# Hess closure of half-reaction heats in ALD calorimetry

## Statement

A cycle of atomic layer deposition (ALD) consists of half-cycle A, a pulse of the metal precursor with the purge that follows it, and half-cycle B, a pulse of the co-reactant with its purge. Let $Q_A$ and $Q_B$ be the heats per unit substrate area of the two half-cycles, counted positive when heat is released. For a steady cycle that restores the starting surface, under premises P1–P6 below,

$$Q_A+Q_B=-G\,\Delta_rH. \tag{1}$$

Here $G$ is the amount of film grown, in moles of formula units per area per cycle. The quantity $\Delta_rH$ is the enthalpy of the overall gas-to-film reaction per mole of film at the process temperature, negative for an exothermic reaction. For zinc oxide grown from diethylzinc and water, with Et standing for $\mathrm{C_2H_5}$, the overall reaction is taken to be

$$\mathrm{ZnEt_2(g)+H_2O(g)\rightarrow ZnO(film)+2\,EtH(g)}, \tag{2}$$

$$\Delta_rH=h_F+2h_E-h_D-h_W, \tag{3}$$

where $h_F$, $h_E$, $h_D$ and $h_W$ are the molar enthalpies of the film, ethane, diethylzinc and water.

Three further results accompany (1).

1. At fixed $G$, temperature and state of the film, the sum does not depend on how the release of ligands is split between the pulses. A change of the split moves heat from one half-cycle to the other.
2. In a cycle that does not restore the surface, the released heat falls short of $-G\,\Delta_rH$ by the change of a state function $\Phi$ of the solid, defined in (9).
3. A linear heat sensor in its periodic state records the sum (1) whatever its time constant, although its lag mixes the two separate heats.

## Premises and conventions

All amounts, energies and heats are taken per unit of a fixed substrate area. A *window* is a time interval that begins and ends at the end of a purge: a half-cycle, a cycle or a run of cycles. The symbol $\Delta$ without a subscript denotes the change over a window.

**P1. Control volume.** A rigid control volume with inert walls encloses the solid and the gas above it. No work is done other than the flow work of the gas streams. The kinetic and potential energies of the streams are left out.

**P2. Thermal conditions.** All gases cross the boundary at the process temperature $T$. At both ends of a window the contents are at $T$ and at the same pressure $p$, and the gas space holds pure inert carrier gas.

**P3. Ideal gases.** The gases form an ideal mixture. Each therefore has a molar enthalpy $h_i(T)$ that is independent of pressure and composition.

**P4. Species.** Apart from the carrier, the gases exchanged are diethylzinc, water and ethane, and ethyl groups stay intact. The solid, including its surface, contains the amounts $n_{\mathrm{Zn}}$, $n_{\mathrm O}$, $n_{\mathrm{Et}}$ and $n_{\mathrm H}$, where $n_{\mathrm H}$ counts hydrogen outside ethyl groups. Its enthalpy $H_s$ is a function of its state.

**P5. Separated pulses.** No water is exchanged with the solid in A, and no diethylzinc in B. Ethane can be released in either half-cycle and is not consumed.

**P6. Steady cycle.** After one cycle the solid is the starting solid with $G$ moles per area of stoichiometric ZnO inserted beneath a surface of unchanged composition and structure. The inserted layer has the molar enthalpy $h_F$, which includes any energy of strain or defects that it holds. Over one cycle, therefore,

$$\Delta n_{\mathrm{Zn}}=\Delta n_{\mathrm O}=G,\qquad \Delta n_{\mathrm{Et}}=\Delta n_{\mathrm H}=0,\qquad \Delta H_s=G\,h_F .$$

## Proof of the closure

### Step 1. Energy balance of a window

Let $m_i$ be the amount of gas $i$ that enters during a window minus the amount that leaves. Each mole that crosses the boundary carries its internal energy and its flow work, which together make its molar enthalpy. By P2 and P3 this enthalpy has the same value $h_i(T)$ throughout the window, even while the partial pressures change during a pulse. With P1, the first law for an open system gives for the internal energy $U$ of the contents

$$\Delta U=-Q+\sum_i h_i\,m_i ,$$

where $Q$ is the heat released.

The volume $V$ is fixed and the pressure is the same at both ends of the window, so $\Delta U=\Delta(U+pV)$. At these two moments the contents are the solid and an amount $n_c$ of carrier with molar enthalpy $h_c$. Hence

$$\Delta U=\Delta H_s+h_c\,\Delta n_c .$$

The carrier does not react, so $m_c=\Delta n_c$, and its terms cancel between the two expressions for $\Delta U$.

No reactive gas is stored in the gas space at either end. The net inflow of each reactive gas thus equals the amount consumed by reaction, and precursor that passes through unreacted drops out. Write $N_D$ and $N_W$ for the net amounts of diethylzinc and water consumed, and $N_E$ for the amount of ethane released. Then

$$Q=N_Dh_D+N_Wh_W-N_Eh_E-\Delta H_s . \tag{4}$$

### Step 2. Material balance

A molecule of diethylzinc brings one zinc atom and two ethyl groups to the solid. A molecule of water brings one oxygen atom and two hydrogen atoms. A molecule of ethane removes one ethyl group and one hydrogen atom. By P4, for any window,

$$\begin{aligned}\Delta n_{\mathrm{Zn}}&=N_D, & \Delta n_{\mathrm O}&=N_W,\\ \Delta n_{\mathrm{Et}}&=2N_D-N_E, & \Delta n_{\mathrm H}&=2N_W-N_E .\end{aligned} \tag{5}$$

For a steady cycle, P6 and the first two equations fix $N_D$ and $N_W$. Each of the last two then gives the same value of $N_E$:

$$N_D=G,\qquad N_W=G,\qquad N_E=2G . \tag{6}$$

Restoring the surface thus forces the net conversion in one cycle to be $G$ times reaction (2).

### Step 3. The two half-cycles

By P5 all the diethylzinc in (6) is consumed in A and all the water in B. Define the split $x$ as the number of ethane molecules released in A per zinc atom deposited. Half-cycle A then releases the amount $xG$ and half-cycle B the amount $(2-x)G$. Neither amount is negative, so $0\le x\le2$. The split is an average over the surface and need not be an integer.

With an asterisk marking surface species, the half-reactions per zinc atom are

$$\text{A:}\quad x\,\mathrm H^*+\mathrm{ZnEt_2}\rightarrow \mathrm{ZnEt}_{2-x}^*+x\,\mathrm{EtH},$$

$$\text{B:}\quad \mathrm{ZnEt}_{2-x}^*+\mathrm{H_2O}\rightarrow \mathrm{ZnO}+x\,\mathrm H^*+(2-x)\,\mathrm{EtH}.$$

Here $\mathrm H^*$ stands for hydrogen bound to surface oxygen. Half-reaction A requires the starting surface to hold at least the amount $xG$ of it.

Let $H_0$ be the enthalpy of the solid before A and $H_1$ its enthalpy between A and B. By P6 its enthalpy after B is $H_0+Gh_F$. Applying (4) to each half-cycle gives

$$\begin{aligned}Q_A&=G\,[h_D-x\,h_E]-(H_1-H_0),\\ Q_B&=G\,[h_W-(2-x)\,h_E]-(H_0+Gh_F-H_1).\end{aligned} \tag{7}$$

### Step 4. Addition

In the sum of the two lines of (7), $H_0$ and $H_1$ each occur once with each sign and cancel. The ethane terms add to $-2Gh_E$, from which $x$ has disappeared. Therefore

$$Q_A+Q_B=G\,(h_D+h_W-2h_E-h_F)=-G\,\Delta_rH ,$$

which is (1). This is Hess's law for the path through the intermediate surface. No step has used a rate law or the saturation of a pulse, so (1) also holds for undersaturated pulses that satisfy P1–P6.

The argument extends to another chemistry if the elemental compositions of the exchanged gases are linearly independent vectors. The material balance then has at most one solution for a given change of the solid. For a steady cycle, $G$ times the coefficients of the balanced overall reaction is a solution, so it is the solution. Inserting it and $\Delta H_s=Gh_F$ into the energy balance of Step 1 gives (1) with the enthalpy of that reaction.

## Independence of the split

Compare two steady cycles with splits $x_1$ and $x_2$ that have the same $G$, the same $T$ and the same state of the film. Their starting and intermediate surfaces may differ. By (3) they have the same $\Delta_rH$, so subtracting (1) for one from (1) for the other gives

$$Q_A(x_2)-Q_A(x_1)=-\,[\,Q_B(x_2)-Q_B(x_1)\,].$$

The heat gained by one half-cycle is lost by the other, whatever the dependence of $H_1$ on $x$. This proves the first accompanying result. It follows that the sum, at known $G$, determines $\Delta_rH$ and carries no information on $x$.

The condition of fixed $G$ is needed. Suppose that A stops when the ethyl coverage has risen by a fixed amount $n^*$. By (5), $(2-x)G=n^*$, so for $x<2$ the sum is $-n^*\Delta_rH/(2-x)$. It then varies with $x$ through $G$, while the heat per mole of film stays at $-\Delta_rH$.

## Cycles that do not restore the surface

Now drop P6, and keep $h_F$ as a reference value, the molar enthalpy of the steadily grown film. Solving the zinc, ethyl and hydrogen balances in (5) for the gas amounts gives

$$\begin{aligned}N_D&=\Delta n_{\mathrm{Zn}},\\ N_E&=2\Delta n_{\mathrm{Zn}}-\Delta n_{\mathrm{Et}},\\ N_W&=\Delta n_{\mathrm{Zn}}+\tfrac12(\Delta n_{\mathrm H}-\Delta n_{\mathrm{Et}}).\end{aligned} \tag{8}$$

Insert (8) into (4):

$$Q=\Delta n_{\mathrm{Zn}}(h_D+h_W-2h_E)+\Delta n_{\mathrm{Et}}\,h_E+\tfrac12(\Delta n_{\mathrm H}-\Delta n_{\mathrm{Et}})\,h_W-\Delta H_s .$$

By (3) the first bracket equals $h_F-\Delta_rH$. Define the excess enthalpy of the solid as

$$\Phi=H_s-n_{\mathrm{Zn}}h_F-n_{\mathrm{Et}}h_E-\tfrac12(n_{\mathrm H}-n_{\mathrm{Et}})\,h_W . \tag{9}$$

The heat released in any window is then

$$Q=-\Delta n_{\mathrm{Zn}}\,\Delta_rH-\Delta\Phi . \tag{10}$$

At fixed $T$, $\Phi$ is a function of the state of the solid. Inserting film of the reference state raises $H_s$ and $n_{\mathrm{Zn}}h_F$ equally and leaves $\Phi$ unchanged. The other terms of (10) do not depend on the enthalpy zeros chosen for the elements, so neither does $\Delta\Phi$.

For cycle $k$, let $G_k$ be the zinc uptake, $Q_k$ the sum of the two heats and $\Phi_k$ the final value of $\Phi$. Equation (10) reads

$$Q_k=-G_k\,\Delta_rH-(\Phi_k-\Phi_{k-1}), \tag{11}$$

which is the second accompanying result. It covers nucleation on a different substrate, provided P1–P4 hold there. In a sum over $M$ cycles the intermediate values of $\Phi$ cancel, and the apparent reaction enthalpy is

$$-\frac{\sum_{k=1}^{M}Q_k}{\sum_{k=1}^{M}G_k}=\Delta_rH+\frac{\Phi_M-\Phi_0}{\sum_{k=1}^{M}G_k}. \tag{12}$$

If $|\Phi_M-\Phi_0|$ stays below a bound $\Phi_{\max}$ and every $G_k$ is at least $G_{\min}>0$, the last term is smaller in magnitude than $\Phi_{\max}/(MG_{\min})$. The apparent enthalpy then tends to $\Delta_rH$ as $M$ grows.

## A model for the separate heats

The separate heats in (7) contain $H_1-H_0$, so computing them requires a model of the surface. Assume that $\Phi$ is linear in the two coverages, and write its coefficients in terms of two constants $q_L$ and $q_W$:

$$\Phi=\text{const}+\left(q_L+\tfrac12q_W\right)n_{\mathrm{Et}}-\tfrac12q_W\,n_{\mathrm H}. \tag{13}$$

Inserting (13) and (5) into (10) gives

$$Q=-N_D\,\Delta_rH-\left(q_L+\tfrac12q_W\right)(2N_D-N_E)+\tfrac12q_W(2N_W-N_E).$$

Collecting the terms of each gas,

$$Q=q_DN_D+q_WN_W+q_LN_E,\qquad q_D=-\Delta_rH-q_W-2q_L . \tag{14}$$

Thus $q_D$ is the heat released per mole of diethylzinc bound with both ligands, and $q_W$ is that per mole of water bound. Likewise $q_L$ is the heat released per mole of ethane formed from surface ethyl and surface hydrogen. With the amounts of Step 3, a steady cycle has

$$Q_A=G\,(q_D+x\,q_L),\qquad Q_B=G\,[\,q_W+(2-x)\,q_L\,]. \tag{15}$$

The slopes with respect to $x$ are $+Gq_L$ and $-Gq_L$, and the sum is $G(q_D+q_W+2q_L)=-G\,\Delta_rH$. For $q_L\neq0$ the two expressions are equal at

$$x_{\mathrm{eq}}=1+\frac{q_W-q_D}{2q_L}. \tag{16}$$

## What a linear sensor records

Model the sensor as an element with heat capacity $C$ per area, joined to a reservoir at $T$ by a thermal conductance $K$ per area. Assume that it receives the whole heat flow $\dot Q(t)$ of the process above and does not act back on that process. Its temperature excess $\theta$ obeys

$$C\,\frac{d\theta}{dt}+K\theta=\dot Q(t).$$

Define the recorded heat of half-cycle $j$ as $S_j=K\int_j\theta\,dt$. Integrating the equation over that half-cycle gives $S_j=Q_j-C\,\Delta\theta_j$. In the periodic state $\theta$ returns to its starting value after each cycle, so $\Delta\theta_A+\Delta\theta_B=0$ and

$$S_A+S_B=Q_A+Q_B=-G\,\Delta_rH . \tag{17}$$

To find the separate records, let each half-cycle last a time $t_h$ and release its heat instantaneously at its start. Between releases $\theta$ decays with the time constant $\tau=C/K$, falling by the factor $\rho=\exp(-t_h/\tau)$ in one half-cycle. The values just after the two releases satisfy

$$\theta_A=\rho\,\theta_B+\frac{Q_A}{C},\qquad \theta_B=\rho\,\theta_A+\frac{Q_B}{C}.$$

Eliminating $\theta_B$ gives $\theta_A=(Q_A+\rho Q_B)/[C(1-\rho^2)]$. Integrating the decay gives $S_A=K\theta_A\tau(1-\rho)=C\theta_A(1-\rho)$, and the same holds with A and B exchanged. Hence

$$S_A=\frac{Q_A+\rho\,Q_B}{1+\rho},\qquad S_B=\frac{Q_B+\rho\,Q_A}{1+\rho}. \tag{18}$$

The lag preserves the sum and multiplies the difference $Q_A-Q_B$ by $(1-\rho)/(1+\rho)=\tanh(t_h/2\tau)$. This proves the third accompanying result.

## Numerical illustration

Consider a model of ZnO growth from diethylzinc and water at 130 °C. Assume a thickness gain per cycle $\ell$ of 0.2 nm. Assume also that the film has the density of the wurtzite crystal with the compiled room-temperature lattice constants $a$ = 3.25 Å and $c$ = 5.207 Å (listed in arXiv:1206.3780). The hexagonal cell holds two formula units in the volume $V_c=\tfrac{\sqrt3}{2}a^2c$, which is 47.63 Å³. With the Avogadro constant $N_{\mathrm{Av}}$,

$$G=\frac{2\ell}{N_{\mathrm{Av}}V_c}.$$

This gives $G$ = 1.39 × 10⁻⁵ mol/m², or 8.40 zinc atoms per nm² in each cycle.

For the enthalpies at this temperature, assume $\Delta_rH$ = −300 kJ/mol, $q_W$ = 100 kJ/mol and $q_L$ = 60 kJ/mol. The heats that follow rest on these assumed parameters and are those of the model. Equation (14) gives $q_D$ = 80 kJ/mol, and (1) gives a heat per cycle of 4.18 J/m².

For the sensor, assume $t_h$ = 2 s and $\tau$ = 1 s, so that $\rho$ = 0.135. The table lists the released heats (15) and the recorded heats (18) in J/m² for three splits, with each entry rounded separately.

| $x$ | $Q_A$ | $Q_B$ | $Q_A+Q_B$ | $S_A$ | $S_B$ | $S_A+S_B$ |
|---|---|---|---|---|---|---|
| 0.5 | 1.53 | 2.65 | 4.18 | 1.67 | 2.52 | 4.18 |
| 1.0 | 1.95 | 2.23 | 4.18 | 1.99 | 2.20 | 4.18 |
| 1.5 | 2.37 | 1.81 | 4.18 | 2.30 | 1.88 | 4.18 |

From the first row to the last, 0.837 J/m² moves from the water half-cycle to the diethylzinc half-cycle. The water half-cycle releases the larger heat in the first two rows and the smaller in the third; by (16) the two are equal at $x$ = 1.17. The sensor reduces their difference to 0.762 of its true value. Both sums are the same in every row.

The split $x$ runs over its whole range in the plot of the released heats (15) and the recorded heats (18), with $G$ and the enthalpies held fixed, $t_h$ = 2 s and $\tau$ = 1 s. Each pair of lines is mirror-symmetric about the level $-G\,\Delta_rH/2$ = 2.09 J/m², so its sum is the same at every split. The lag draws the recorded heats toward this level but leaves the crossing at $x_{\mathrm{eq}}$ = 1.17.

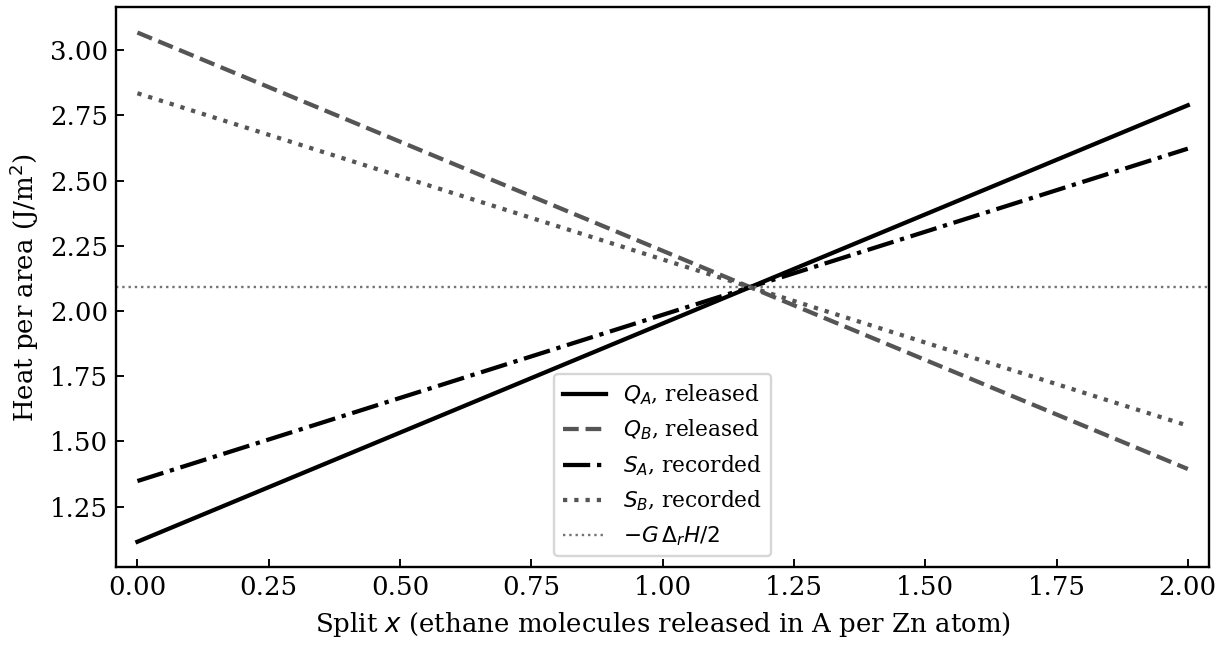

Finally, let one cycle with the same zinc uptake leave an additional amount $rG$ of ethyl groups on the surface, with an assumed $r$ = 0.1 and no net change of $n_{\mathrm H}$. By (13), $\Phi$ rises by $rG(q_L+\tfrac12q_W)$, which is 0.153 J/m². By (11) this cycle releases 4.03 J/m², and by (12) its apparent reaction enthalpy is −289 kJ/mol. Its heat lies 3.7 % below the 4.18 J/m² that the model's steady cycle releases at any split.